# Optimal mark positions for third-order distortion across the slit

An overlay component that varies as a cubic polynomial across the slit has four unknown coefficients. The positions of the marks decide how strongly metrology noise enters the fitted curve. This page derives the best positions in two ways.

## Result

Let $x$ run across the slit, with $-a\le x\le a$. One overlay component is modelled as

$$p(x)=k_0+k_1x+k_2x^2+k_3x^3 .$$

Reading number $r$ is $y_r=p(x_r)+\varepsilon_r$. The errors $\varepsilon_r$ have zero mean, the same standard deviation $s$, and no correlation with each other. The coefficients are found by ordinary least squares from $N$ readings, and $\hat p(x)$ is the fitted curve.

**Statement.** Let $N$ be a multiple of 4.

1. The D-optimal design, which maximises the determinant of the information matrix, places $N/4$ readings at each of
$$x=-a,\quad -\frac{a}{\sqrt5},\quad \frac{a}{\sqrt5},\quad a .$$
2. With this design, the largest variance of $\hat p(x)$ in the slit is $4s^2/N$.
3. No placement of $N$ readings in the slit gives a smaller largest variance, and no other placement gives the same one.

"Prediction variance" means the variance of $\hat p(x)$ as an estimate of the noise-free overlay $p(x)$. The noise of a further reading at $x$ is not included.

Several readings at one $x$ may come from different marks in a column along the scan direction, because the model depends on $x$ alone.

## Numbers for a scanner field

Take a field 26 mm wide on an ArF immersion scanner, a metrology noise of $s=$ 0.3 nm per reading, and $N=$ 16 readings. The half-width is $a=$ 13 mm. The outer columns lie at the field edges and the inner columns at 5.81 mm on either side of the centre. Each column holds 4 readings.

Both derivations below lead to the same variance profile. With $u=x/a$,

$$\operatorname{Var}\hat p=\frac{s^2}{N}\,d_*(u),\qquad d_*(u)=4-\frac34\,(1-u^2)(5u^2-1)^2 .$$

| Position | Distance from centre (mm) | $d_*$ | Standard deviation of $\hat p$ (nm) |
|---|---|---|---|
| Centre | 0 | 3.25 | 0.135 |
| Inner column | 5.81 | 4 | 0.150 |
| Minimum between columns | 11.1 | 2.58 | 0.120 |
| Edge | 13 | 4 | 0.150 |

The third row follows from setting the derivative of $(1-t)(5t-1)^2$ with respect to $t=u^2$ to zero. That derivative is $(5t-1)(11-15t)$, so the minimum of $d_*$ between an inner and an outer column lies at $t=11/15$.

## Notation for both derivations

Work with $u=x/a$, so that $-1\le u\le1$. Angle brackets denote the average over the $N$ readings of a design:

$$\langle h\rangle=\frac1N\sum_{r=1}^N h(u_r).$$

Let $f(u)=(1,u,u^2,u^3)^T$. The information matrix per reading is $M=\langle ff^T\rangle$. Least squares gives the coefficient vector, in powers of $u$, the covariance matrix $(s^2/N)M^{-1}$. Hence

$$\operatorname{Var}\hat p(u)=\frac{s^2}{N}\,d(u),\qquad d(u)=f(u)^TM^{-1}f(u).$$

The change from $x$ to $u$ multiplies the determinant by a factor that is the same for every design, so it does not move the optimum. If $\det M=0$, the readings do not determine all four coefficients. Such designs are excluded, and $M$ is positive definite from here on.

An asterisk marks quantities of the four-column design.

## Derivation 1: bounding the moments

This route bounds $\det M$ from above for every possible design and then reads off the design that reaches the bound.

### Separate even and odd powers

Order the powers as $1,u^2,u,u^3$. Moving rows and columns together leaves the determinant unchanged. With $t=u^2$ and $c_k=\langle t^k\rangle$, the matrix becomes

$$M=\begin{pmatrix}A&B\\B^T&C\end{pmatrix},\quad
A=\begin{pmatrix}1&c_1\\c_1&c_2\end{pmatrix},\quad
C=\begin{pmatrix}c_1&c_2\\c_2&c_3\end{pmatrix},\quad
B=\begin{pmatrix}\langle u\rangle&\langle u^3\rangle\\\langle u^3\rangle&\langle u^5\rangle\end{pmatrix}.$$

Fischer's inequality for positive definite matrices states that $\det M\le\det A\,\det C$, with equality if and only if $B=0$. Therefore

$$\det M\le(c_2-c_1^2)(c_1c_3-c_2^2).$$

The right side contains even moments alone. The competing design has not been assumed symmetric.

### Eliminate the highest moment

Since $0\le t\le1$, the weight $1-t$ is nonnegative. The Cauchy–Schwarz inequality with this weight gives

$$\langle t(1-t)\rangle^2\le\langle 1-t\rangle\,\langle t^2(1-t)\rangle,$$

or $(c_1-c_2)^2\le(1-c_1)(c_2-c_3)$. Here $c_1<1$, because $c_1=1$ would put every mark at an edge and make $M$ singular. Solving for $c_3$,

$$c_3\le c_2-\frac{(c_1-c_2)^2}{1-c_1}.$$

Insert this into the second factor of the determinant bound:

$$\begin{aligned}
c_1c_3-c_2^2&\le c_2(c_1-c_2)-\frac{c_1(c_1-c_2)^2}{1-c_1}\\
&=\frac{(c_1-c_2)\left[c_2(1-c_1)-c_1(c_1-c_2)\right]}{1-c_1}\\
&=\frac{(c_1-c_2)(c_2-c_1^2)}{1-c_1}.
\end{aligned}$$

The first factor, $c_2-c_1^2=\det A$, is positive, so the inequality survives multiplication by it:

$$\det M\le\frac{(c_2-c_1^2)^2(c_1-c_2)}{1-c_1}.$$

### Maximise two separate factors

The quantities $c_2-c_1^2$ and $c_1-c_2=\langle t(1-t)\rangle$ are both nonnegative, and their sum is $c_1(1-c_1)$. Define $q$ between 0 and 1 by

$$c_2-c_1^2=q\,c_1(1-c_1),\qquad c_1-c_2=(1-q)\,c_1(1-c_1).$$

The bound then separates:

$$\det M\le c_1^3(1-c_1)^2\;q^2(1-q).$$

The derivative of the first factor is $c_1^2(1-c_1)(3-5c_1)$, which gives its maximum at $c_1=3/5$. The derivative of the second is $q(2-3q)$, which gives its maximum at $q=2/3$. Thus

$$\det M\le\frac{3^3}{5^3}\cdot\frac{2^2}{5^2}\cdot\frac{2^2}{3^3}=\frac{2^4}{5^5}.$$

### Find the design that reaches the bound

Equality requires equality in every step. The values of $c_1$ and $q$ give

$$c_2=c_1^2+q\,c_1(1-c_1)=\frac9{25}+\frac4{25}=\frac{13}{25}.$$

Equality in the Cauchy–Schwarz step requires $t$ to have one common value $\tau$ on all readings with $t<1$. Let $w$ be the fraction of those readings. Then

$$w(1-\tau)=1-c_1=\frac25,\qquad w\tau(1-\tau)=c_1-c_2=\frac2{25}.$$

Division gives $\tau=1/5$, and then $w=1/2$. Half of the readings lie at $|u|=1$ and half at $|u|=1/\sqrt5$.

Equality in Fischer's inequality requires $B=0$. Let $\delta_1$ be the fraction at $u=1$ minus the fraction at $u=-1$, and let $\delta_2$ be the same difference for the inner pair. The conditions $\langle u\rangle=0$ and $\langle u^3\rangle=0$ read

$$\delta_1+\frac{\delta_2}{\sqrt5}=0,\qquad \delta_1+\frac{\delta_2}{5\sqrt5}=0.$$

Subtracting them gives $\delta_2=0$, and then $\delta_1=0$. Each column holds one quarter of the readings. This design reaches the bound, so it is D-optimal, and the equality conditions show that it is the one design that does so. Part 1 is proved.

### Compute the largest variance

For any design with $B=0$, inverting the two blocks gives

$$d=\frac{c_2-2c_1t+t^2}{c_2-c_1^2}+\frac{t\,(c_3-2c_2t+c_1t^2)}{c_1c_3-c_2^2}.$$

For the optimal design, $c_3=\frac12(1+5^{-3})=63/5^3$. The two denominators are $4/5^2$ and $4/5^3$. Substitution yields

$$\begin{aligned}
d_*&=\left(\frac{13}4-\frac{15}2t+\frac{25}4t^2\right)+\left(\frac{63}4t-\frac{65}2t^2+\frac{75}4t^3\right)\\
&=4-\frac34\,(1-11t+35t^2-25t^3)\\
&=4-\frac34\,(1-t)(5t-1)^2.
\end{aligned}$$

For $0\le t\le1$ the subtracted term is nonnegative. It vanishes at $t=1$ and $t=1/5$. The largest value of $d_*$ is therefore 4, reached at the four columns. Part 2 is proved.

### Show that no design does better

Let $M$ belong to any other design, and average its variance function $d$ over the four optimal columns. The average is

$$\frac14\sum_{i=1}^4d(u_i)=\operatorname{tr}(M^{-1}M_*).$$

The matrix $M^{-1}M_*$ has the same eigenvalues as $M^{-1/2}M_*M^{-1/2}$, so they are positive. The arithmetic mean of four positive numbers is at least their geometric mean. Hence

$$\max_u d(u)\ge\operatorname{tr}(M^{-1}M_*)\ge4\left(\frac{\det M_*}{\det M}\right)^{1/4}>4 .$$

The last step is strict because every other design has a smaller determinant. This proves part 3. $\square$

### Two uses of the block formula

**Even spacing.** Put the same 16 readings in 16 evenly spaced columns from edge to edge, one reading per column. This design is symmetric, so $B=0$ and the block formula applies. At the edge, $t=1$, it gives $d=$ 10.4 instead of 4. The standard deviation of the fitted overlay there is 0.241 nm, against 0.150 nm for the optimal columns.

Even spacing gives the smaller standard deviation in the middle of the slit, but its curve rises steeply towards the edges. Both designs are plotted for $N=$ 16 readings with $s=$ 0.3 nm and a half-width of 13 mm. The curve for the optimal columns touches the level $2s/\sqrt N$ at its four columns and stays below it elsewhere.

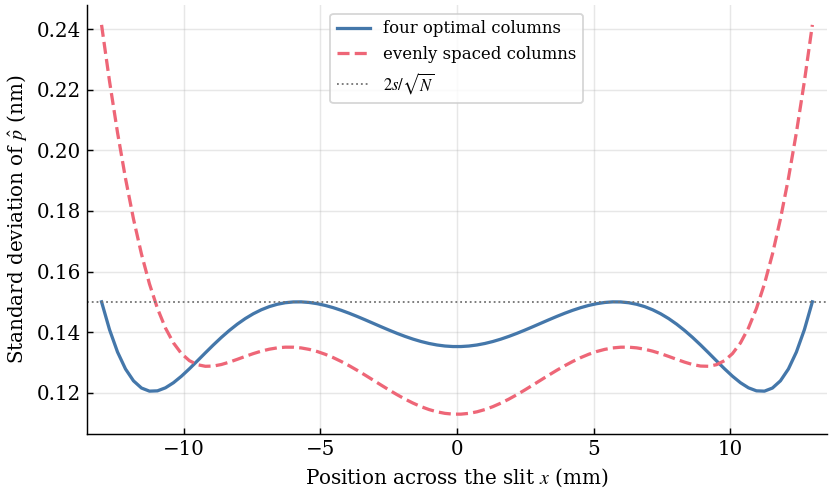

**Coefficients against curve.** In the optimal design, the linear and cubic coefficients in powers of $u$ have the covariance matrix

$$\frac{s^2}{N}\cdot\frac14\begin{pmatrix}63&-65\\-65&75\end{pmatrix}.$$

At the edge, where $u=1$, the cubic term taken alone has a standard deviation of 0.325 nm. This exceeds the standard deviation of the whole fitted curve at the same place. The negative covariance accounts for the difference: the linear and cubic terms together contribute $(63+75-2\cdot65)/4=2$ to $d_*$, and the even terms contribute the other 2.

## Derivation 2: interpolation through four columns

This route starts from the fitted curve. It finds four columns between which the noise is not amplified, and then compares every other design with them.

### Write the fit through column means

Choose four distinct positions $u_1,\dots,u_4$ with $N/4$ readings at each. The sum of squared residuals splits into the scatter within the columns and $N/4$ times the squared distances between the column means and the curve. A cubic can pass through four points, so least squares makes the second part zero. The fit is

$$\hat p(u)=\sum_{i=1}^4\bar y_i\,\ell_i(u),$$

where $\bar y_i$ is the mean reading of column $i$. The Lagrange polynomial $\ell_i$ is the cubic equal to 1 at $u_i$ and 0 at the other three positions. Each mean has variance $4s^2/N$, and the means are uncorrelated. Therefore

$$\operatorname{Var}\hat p(u)=\frac{4s^2}{N}\,S(u),\qquad S(u)=\sum_{i=1}^4\ell_i(u)^2.$$

At every column $S=1$. The task is to find positions for which $S\le1$ throughout the slit.

### Find the inner columns

If $S\le1$ holds, then $S$ has a maximum at every column inside the interval, and its slope vanishes there. At column $i$,

$$S'(u_i)=2\sum_j\ell_j(u_i)\,\ell_j'(u_i)=2\ell_i'(u_i).$$

Try the columns $\pm1$ and $\pm b$, with $0<b<1$, and let $\omega(u)=(u^2-1)(u^2-b^2)$. Then $\omega(u)=\omega'(u_i)(u-u_i)\ell_i(u)$. Differentiating twice and setting $u=u_i$ gives

$$\ell_i'(u_i)=\frac{\omega''(u_i)}{2\,\omega'(u_i)}.$$

The slope vanishes at $\pm b$ when $\omega''(b)=12b^2-2(1+b^2)=10b^2-2=0$. Hence $b=1/\sqrt5$.

### Prove that the noise is not amplified

The polynomial $1-S$ has degree at most 6. It vanishes at $\pm1$. At $\pm1/\sqrt5$ both it and its slope vanish, so these are double zeros. That makes six zeros, counted with multiplicity, and fixes the polynomial up to a constant $K$:

$$1-S(u)=K\,(1-u^2)\left(u^2-\frac15\right)^2.$$

The coefficient of $u^6$ on the right is $-K$. On the left it is minus the sum of the squared leading coefficients of the $\ell_i$, and the leading coefficient of $\ell_i$ is $1/\omega'(u_i)$. From $\omega'(u)=4u^3-\frac{12}5u$,

$$\omega'(\pm1)^2=\frac{8^2}{5^2},\qquad \omega'\!\left(\pm\frac1{\sqrt5}\right)^2=\frac{8^2}{5^3}.$$

Consequently

$$K=2\cdot\frac{5^2}{8^2}+2\cdot\frac{5^3}{8^2}=\frac{75}{16}.$$

Since $K>0$, we have $S\le1$ for $-1\le u\le1$, with equality at the four columns and nowhere else. The largest variance is $4s^2/N$, which proves part 2. Multiplying $S$ by 4 reproduces the profile $d_*(u)$ given above.

### Compare determinants

Collect the four Lagrange polynomials of these columns in a vector $g(u)=(\ell_1,\dots,\ell_4)^T$. Interpolation at four points reproduces every cubic, so $f(u)=Vg(u)$, where column $i$ of $V$ is $f(u_i)$. For an arbitrary design, let $L=\langle gg^T\rangle$. Then

$$M=VLV^T,\qquad\det M=(\det V)^2\det L,\qquad d(u)=g(u)^TL^{-1}g(u).$$

The factor $(\det V)^2$ is the same for all designs, so D-optimality means maximising $\det L$. The trace of $L$ is

$$\operatorname{tr}L=\langle S\rangle\le1 .$$

The inequality between geometric and arithmetic means, applied to the four positive eigenvalues of $L$, gives

$$\det L\le\left(\frac{\operatorname{tr}L}{4}\right)^4\le\frac1{4^4}.$$

With one quarter of the readings in each of the four columns, $L=\frac14I$, where $I$ is the unit matrix, and the bound is reached.

Conversely, equality requires equal eigenvalues and $\langle S\rangle=1$. The second condition confines every mark to the four columns, where $S=1$. For such marks $L$ is diagonal and its entries are the fractions of readings in the columns. Equal eigenvalues make each fraction one quarter. This proves part 1.

### Average the variance over a design's own marks

For any design,

$$\langle d\rangle=\langle g^TL^{-1}g\rangle=\operatorname{tr}\!\left(L^{-1}\langle gg^T\rangle\right)=\operatorname{tr}I=4 .$$

The largest value of $d$ in the slit is at least its average over the marks, so it is at least 4. The variance $4s^2/N$ is therefore the lowest possible largest variance.

Suppose another design also satisfies $d(u)\le4$ throughout the slit. At column $i$ the vector $g(u_i)$ is the $i$-th unit vector, so $(L^{-1})_{ii}=d(u_i)\le4$ and $\operatorname{tr}L^{-1}\le4^2$. For a positive definite matrix with four rows, the Cauchy–Schwarz inequality gives $\operatorname{tr}L\,\operatorname{tr}L^{-1}\ge4^2$, with equality for equal eigenvalues. Together with $\operatorname{tr}L\le1$ this forces $\operatorname{tr}L=1$ and $L=\frac14I$. The design is then the one already found, which completes part 3. $\square$

## What each route assumes

**Both routes** use these premises:

- The overlay component is a cubic in $x$ and does not depend on the position along the scan.
- The errors have zero mean, equal variance and no mutual correlation. A Gaussian distribution is not required.
- Marks may be placed at any $x$ from $-a$ to $a$, edges included, and several readings may share one $x$.
- The fit is ordinary least squares with all four coefficients free. Under the stated error model, the Gauss–Markov theorem extends the lower bound $4s^2/N$ to every linear unbiased estimate of $p(x)$.
- $N$ is a multiple of 4. For other $N$ the lower bound still holds, but it is not reached, because the design that reaches it needs four equal groups.

**Derivation 1** uses an interval symmetric about $u=0$, so that $t=u^2$ covers the range from 0 to 1 and the powers split into even and odd blocks. It does not assume that the competing designs are symmetric or have four columns. It needs no trial design: the positions and the fractions emerge from the equality conditions. Its proof of part 3 rests on the determinant bound of part 1.

**Derivation 2** uses a trial design with as many columns as coefficients, symmetric and with two columns at the edges. This choice is a way of finding the candidate and places no restriction on the competitors. The proof rests on the inequality $S\le1$, which is verified for the candidate. The lower bound on the largest variance follows from the trace identity and does not need the determinant.